\section*{How a thin ring answers to a change}

Take a thin circular ring, free of supports, that bends in its own plane. Its centre line has radius $R$. Its rectangular cross-section has radial thickness $h$ and axial width $b$, so that $A=bh$, and the second moment of area for in-plane bending is $I=bh^3/12$. For each integer $n\ge 2$ the ring has a pair of flexural modes with the same angular frequency,
\begin{equation}
\omega_n^2=\frac{n^2(n^2-1)^2}{n^2+1}\,\frac{EI}{\rho A R^4},
\label{eq:main}
\end{equation}
where $E$ is Young's modulus and $\rho$ the density. This guide derives the formula and then uses it to predict what happens when one thing about the ring is changed. At each \textbf{Predict}, stop and commit yourself to a sign and a size before reading on.

The example is a model fused-silica ring with $R=$ 2.5 mm, $h=$ 0.1 mm and $b=$ 0.2 mm. Its modulus $E=$ 70 GPa and density $\rho=$ 2200 kg/m$^3$ are assumed, so the frequencies below belong to the model.

\section*{Where the formula comes from}

Let $w(\theta,t)$ be the outward radial displacement of the centre line and $v(\theta,t)$ its tangential displacement, positive towards increasing $\theta$. A prime means $\partial/\partial\theta$ and a dot means $\partial/\partial t$. The premises are small displacements, $h\ll R$, a uniform isotropic elastic material, no damping, and no shear deformation or rotary inertia. The centre line is also taken to keep its length. Its strain is $(v'+w)/R$, so
\begin{equation}
v'=-w .
\label{eq:inext}
\end{equation}

\textbf{Predict.} Where the ring bulges outward with $w=q\cos n\theta$, what must the tangential motion be?

Integrating (\ref{eq:inext}) gives $v=-(q/n)\sin n\theta$; the integration constant is a rigid rotation and is set to zero. The tangential amplitude is smaller than the radial one by the factor $n$, and its peaks sit at the zeros of $w$.

To first order, the deformed centre line is the polar curve $r=R+w(\theta)$. Its curvature is $1/R-(w+w'')/R^2$, so the change of curvature is
\begin{equation}
\kappa=-\frac{w+w''}{R^2}.
\end{equation}
The bending energy per unit length is $EI\kappa^2/2$. With the length element $R\,d\theta$, the potential and kinetic energies are
\begin{equation}
U=\frac{EI}{2R^3}\int_0^{2\pi}(w+w'')^2\,d\theta,\qquad
T=\frac{\rho A R}{2}\int_0^{2\pi}(\dot w^2+\dot v^2)\,d\theta .
\end{equation}

Now allow both orientations of the pattern:
\begin{equation}
w=q\cos n\theta+p\sin n\theta,\qquad
v=\frac{-q\sin n\theta+p\cos n\theta}{n}.
\label{eq:shape}
\end{equation}
The integrals of $\cos^2 n\theta$ and $\sin^2 n\theta$ over the circle are both $\pi$, and the integral of their cross product $\sin n\theta\cos n\theta$ is zero. Hence
\begin{equation}
U=\tfrac12K_n(q^2+p^2),\qquad T=\tfrac12M_n(\dot q^2+\dot p^2),
\end{equation}
\begin{equation}
K_n=\frac{\pi EI(n^2-1)^2}{R^3},\qquad
M_n=\pi\rho AR\left(1+\frac1{n^2}\right).
\label{eq:KM}
\end{equation}
Different values of $n$ do not mix, because their sines and cosines are orthogonal. Each coordinate is therefore an oscillator with $\omega_n^2=K_n/M_n$, which is (\ref{eq:main}). The two coordinates share the same stiffness and mass, and this is the double degeneracy.

\textbf{Predict.} Why does the list start at $n=2$?

For $n=1$ the combination $w+w''$ vanishes: the ring moves sideways as a rigid body and stores no bending energy. For $n=0$ a uniform bulge would need $v'$ to be a nonzero constant, and then $v$ would not return to its starting value after one turn.

Since $I/A=h^2/12$, the formula can be put in a form that is easy to read:
\begin{equation}
\omega_n=\frac{n(n^2-1)}{\sqrt{n^2+1}}\;\frac{h}{R^2}\sqrt{\frac{E}{12\rho}} .
\label{eq:read}
\end{equation}
For $n=2$ the model ring has $f_2=\omega_2/2\pi=$ 11.1 kHz. This is the starting point for every change below. Unless stated otherwise, the mode is $n=2$ and all other parameters stay put.

\section*{Change 1: double the axial width}

\textbf{Predict.} The ring is made twice as tall along its axis. It is stiffer, and it is heavier. Which wins?

\emph{Reasoning.} Think of the taller ring as two of the original rings stacked and joined. Both would vibrate at the same frequency with the same shape, so joining them calls for no force between them in this model. The frequency should not move.

\emph{Calculation.} Both $I$ and $A$ are proportional to $b$, so $b$ cancels from (\ref{eq:main}). With $b$ doubled, the frequency is 11.1 kHz, as before.

\section*{Change 2: thicken the ring radially}

\textbf{Predict.} Now $h$ grows by 10\%, with the centre line kept at the same radius. The ring is again stiffer and heavier. Does the stacking argument still apply?

\emph{Reasoning.} It does not. Material added on the inner and outer faces lies farthest from the centre line, where bending strains it most. Stiffness grows as $h^3$ and mass as $h$, so $\omega^2$ grows as $h^2$. The frequency should rise in direct proportion to $h$.

\emph{Calculation.} Equation (\ref{eq:read}) gives
\begin{equation}
\frac{\omega(h+\Delta h)}{\omega(h)}=1+\frac{\Delta h}{h}.
\end{equation}
The frequency rises by 10\%, to 12.2 kHz.

\section*{Change 3: enlarge the radius}

\textbf{Predict.} The radius grows by 2\%, with the cross-section unchanged. Give the sign, and decide whether the relative change is equal to, twice, or four times that of $R$.

\emph{Reasoning.} A larger ring bends more gently for the same radial amplitude: $\kappa$ falls as $R^{-2}$ and its square as $R^{-4}$. The longer circumference multiplies the bending energy and the kinetic energy by the same factor, which cancels. So $\omega^2$ follows $R^{-4}$ and $\omega$ follows $R^{-2}$. The frequency should fall by about twice the relative change of radius.

\emph{Calculation.} With $x=\Delta R/R$,
\begin{equation}
\frac{\omega(R+\Delta R)}{\omega(R)}=\frac1{(1+x)^2}
=1-2x+\frac{x^2(3+2x)}{(1+x)^2}.
\end{equation}
The last term is positive for $x>0$, so the fall is slightly smaller than $2x$. It comes to 3.88\%, and the new frequency is 10.7 kHz.

\textbf{Predict.} Which change of thickness would restore the original frequency of the enlarged ring?

The ratio $h/R^2$ must return to its old value, so $h$ must grow by the factor $(1+x)^2$. That is an increase of 4.04\%.

\section*{Change 4: warm the ring}

The ring is warmed uniformly by 50 K and is free to expand. Its linear expansion coefficient is assumed to be 5 × 10⁻⁷ per kelvin. Begin with a modulus that does not depend on temperature.

\textbf{Predict.} The ring grows. Does its frequency fall, as in Change 3?

\emph{Reasoning.} Change 3 enlarged the radius alone. Here every length grows by the same factor $\lambda$, while the mass stays fixed. The thickness pushes the frequency up by $\lambda$, and the radius pulls it down by $\lambda^2$. The density falls by $\lambda^3$, which pushes the frequency up by $\lambda^{3/2}$. The exponents add to $1-2+\tfrac32=\tfrac12$, so the frequency should rise slightly.

\emph{Calculation.} The factor is $\sqrt{\lambda}$ with $\lambda=1+\alpha\,\Delta T$, where $\alpha$ is the expansion coefficient. The rise is 12.5 parts per million.

\textbf{Predict.} Let the modulus also rise with temperature, by an assumed fraction 2 × 10⁻⁴ per kelvin of its starting value. Which contribution is larger?

\emph{Reasoning.} Modulus and expansion now enter in the same way, each under a square root. The one with the larger coefficient contributes more, and here that is the modulus.

\emph{Calculation.} Writing $\beta$ for the modulus coefficient,
\begin{equation}
\frac{\omega(T+\Delta T)}{\omega(T)}=\sqrt{(1+\beta\,\Delta T)(1+\alpha\,\Delta T)} .
\end{equation}
The frequency rises by 0.500\%. A negative $\beta$ of larger magnitude than $\alpha$ would reverse the sign for a small warming, because the first-order change is $(\alpha+\beta)\Delta T/2$.

\section*{Change 5: excite the next mode}

\textbf{Predict.} The same ring is driven in $n=3$ instead of $n=2$. A quick guess, $\omega\propto n^2$, gives a ratio of $9/4$. Is the ratio for the ring larger or smaller?

\emph{Reasoning.} The curvature amplitude is proportional to $n^2-1$, not to $n^2$. It grows from 3 to 8, a factor $8/3$, which exceeds $9/4$. The tangential motion also shrinks relative to the radial motion, so the modal mass decreases. Both effects place the ratio above the guess.

\emph{Calculation.} From (\ref{eq:KM}), the stiffness ratio is $(8/3)^2=64/9$ and the mass ratio is $(10/9)/(5/4)=8/9$. Therefore
\begin{equation}
\frac{\omega_3}{\omega_2}=\sqrt{\frac{64/9}{8/9}}=\sqrt8 .
\end{equation}
The $n=3$ pair lies at 31.5 kHz, higher by the factor 2.83.

\section*{Change 6: add one small bead}

A point bead of mass $m$ is fixed to the centre line and adds no stiffness. Let $m_{\rm r}=2\pi\rho AR$ be the mass of the ring and $\mu=m/m_{\rm r}=$ 0.001. The reduced model keeps the two coordinates $q$ and $p$ of one $n$ and sets all others to zero. Measure $\theta$ from the bead.

\textbf{Predict.} The $q$ pattern has its radial peak at the bead. The $p$ pattern has $w=0$ there. Does the bead leave the $p$ frequency unchanged?

\emph{Reasoning.} At the bead the $p$ pattern has no radial motion, but its tangential motion is at its peak. The bead is carried along in both patterns, so both frequencies fall. In the $p$ pattern its speed is smaller by the factor $n$ and its kinetic energy by $n^2$. For $n=2$ the $q$ frequency should therefore fall about four times as far, and the degenerate pair should split.

\emph{Calculation.} At $\theta=0$, equation (\ref{eq:shape}) gives $\dot w=\dot q$ and $\dot v=\dot p/n$. The bead adds $m$ to the modal mass of $q$ and $m/n^2$ to that of $p$. Since $M_n=(m_{\rm r}/2)(1+1/n^2)$,
\begin{equation}
\omega_q^2=\frac{\omega_n^2}{1+2\mu n^2/(n^2+1)},\qquad
\omega_p^2=\frac{\omega_n^2}{1+2\mu/(n^2+1)} .
\label{eq:bead}
\end{equation}
To first order in $\mu$ the splitting is
\begin{equation}
\frac{\omega_p-\omega_q}{\omega_n}=\mu\,\frac{n^2-1}{n^2+1}.
\end{equation}
For $n=2$ the frequencies fall by 0.0799\% and 0.0200\%. They end up 6.67 Hz apart.

\textbf{Predict.} The bead is moved to another place on the ring. What happens to the two frequencies?

They stay the same. The bare ring has no preferred direction, so the two patterns turn with the bead.

\section*{Change 7: divide the bead}

\textbf{Predict.} The bead is cut into three equal parts, placed one third of a turn apart. The total added mass is still $m$. What becomes of the splitting for $n=2$?

\emph{Reasoning.} The parts sample each pattern at three places. If these places give both patterns the same mean square motion, and no coupling between them, the frequencies coincide again. They should then lie near the middle of the split pair, because the same mass is shared evenly.

\emph{Calculation.} A part at angle $\phi$ adds terms that depend on position through $\cos2n\phi$ and $\sin2n\phi$, since $\cos^2n\phi=(1+\cos2n\phi)/2$ and $2\sin n\phi\cos n\phi=\sin2n\phi$. For $n=2$ the three angles $4\phi$ are again one third of a turn apart, apart from whole turns, so both sums vanish. What remains is an added modal mass $(m/2)(1+1/n^2)=\mu M_n$ for each coordinate, and
\begin{equation}
\omega^2=\frac{\omega_2^2}{1+\mu}.
\end{equation}
Both frequencies fall by 0.0500\%, and the splitting is gone within the reduced model.

Dividing the bead into three equal parts merges the split pair into one frequency, and the figure shows this step for a range of added mass, with $n=2$ and the ring itself unchanged. The two single-bead curves separate as $\mu$ grows, while the common curve for the three parts stays near the middle between them.

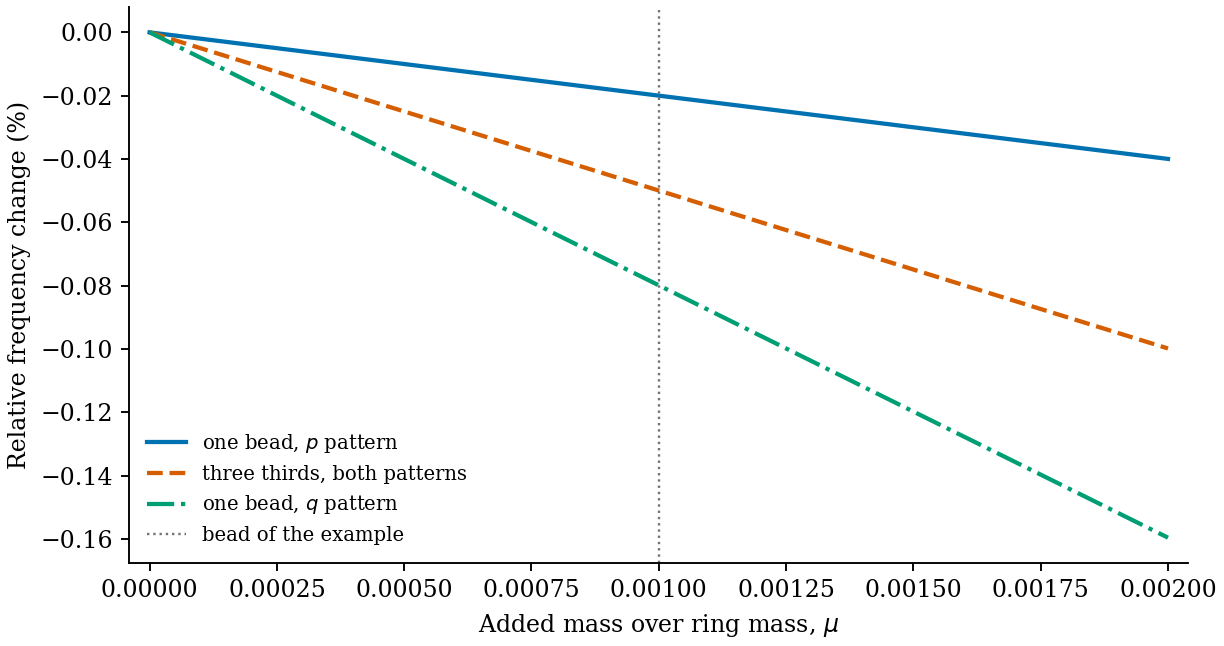

\textbf{Predict.} Would four equal parts, a quarter turn apart, do as well?

They would not. For $n=2$ a quarter turn changes $4\phi$ by a whole turn. All four parts sit at radial peaks of one pattern and at radial zeros of the other. Together they act like the single bead, and (\ref{eq:bead}) holds again with the full mass $m$. More parts do not ensure less splitting; the condition is that the mass-weighted sums of $\cos2n\phi$ and $\sin2n\phi$ vanish.

\section*{The responses side by side}

\begin{center}
\begin{tabular}{lll}
Change & Law for $\omega$ & Result for the model ring\\ \hline
Width $b$ doubled & $b^0$ & no change\\
Thickness $h$ up 10\% & $h$ & up 10\%\\
Radius $R$ up 2\% & $R^{-2}$ & down 3.88\%\\
Warming by 50 K & $\sqrt{E\lambda}$ & up 0.500\%\\
Mode $n=2$ to $n=3$ & factor $\sqrt8$ & up to 31.5 kHz\\
One bead & equation (\ref{eq:bead}) & split by 6.67 Hz\\
Three thirds of the bead & $(1+\mu)^{-1/2}$ & down 0.0500\%, no splitting\\
\end{tabular}
\end{center}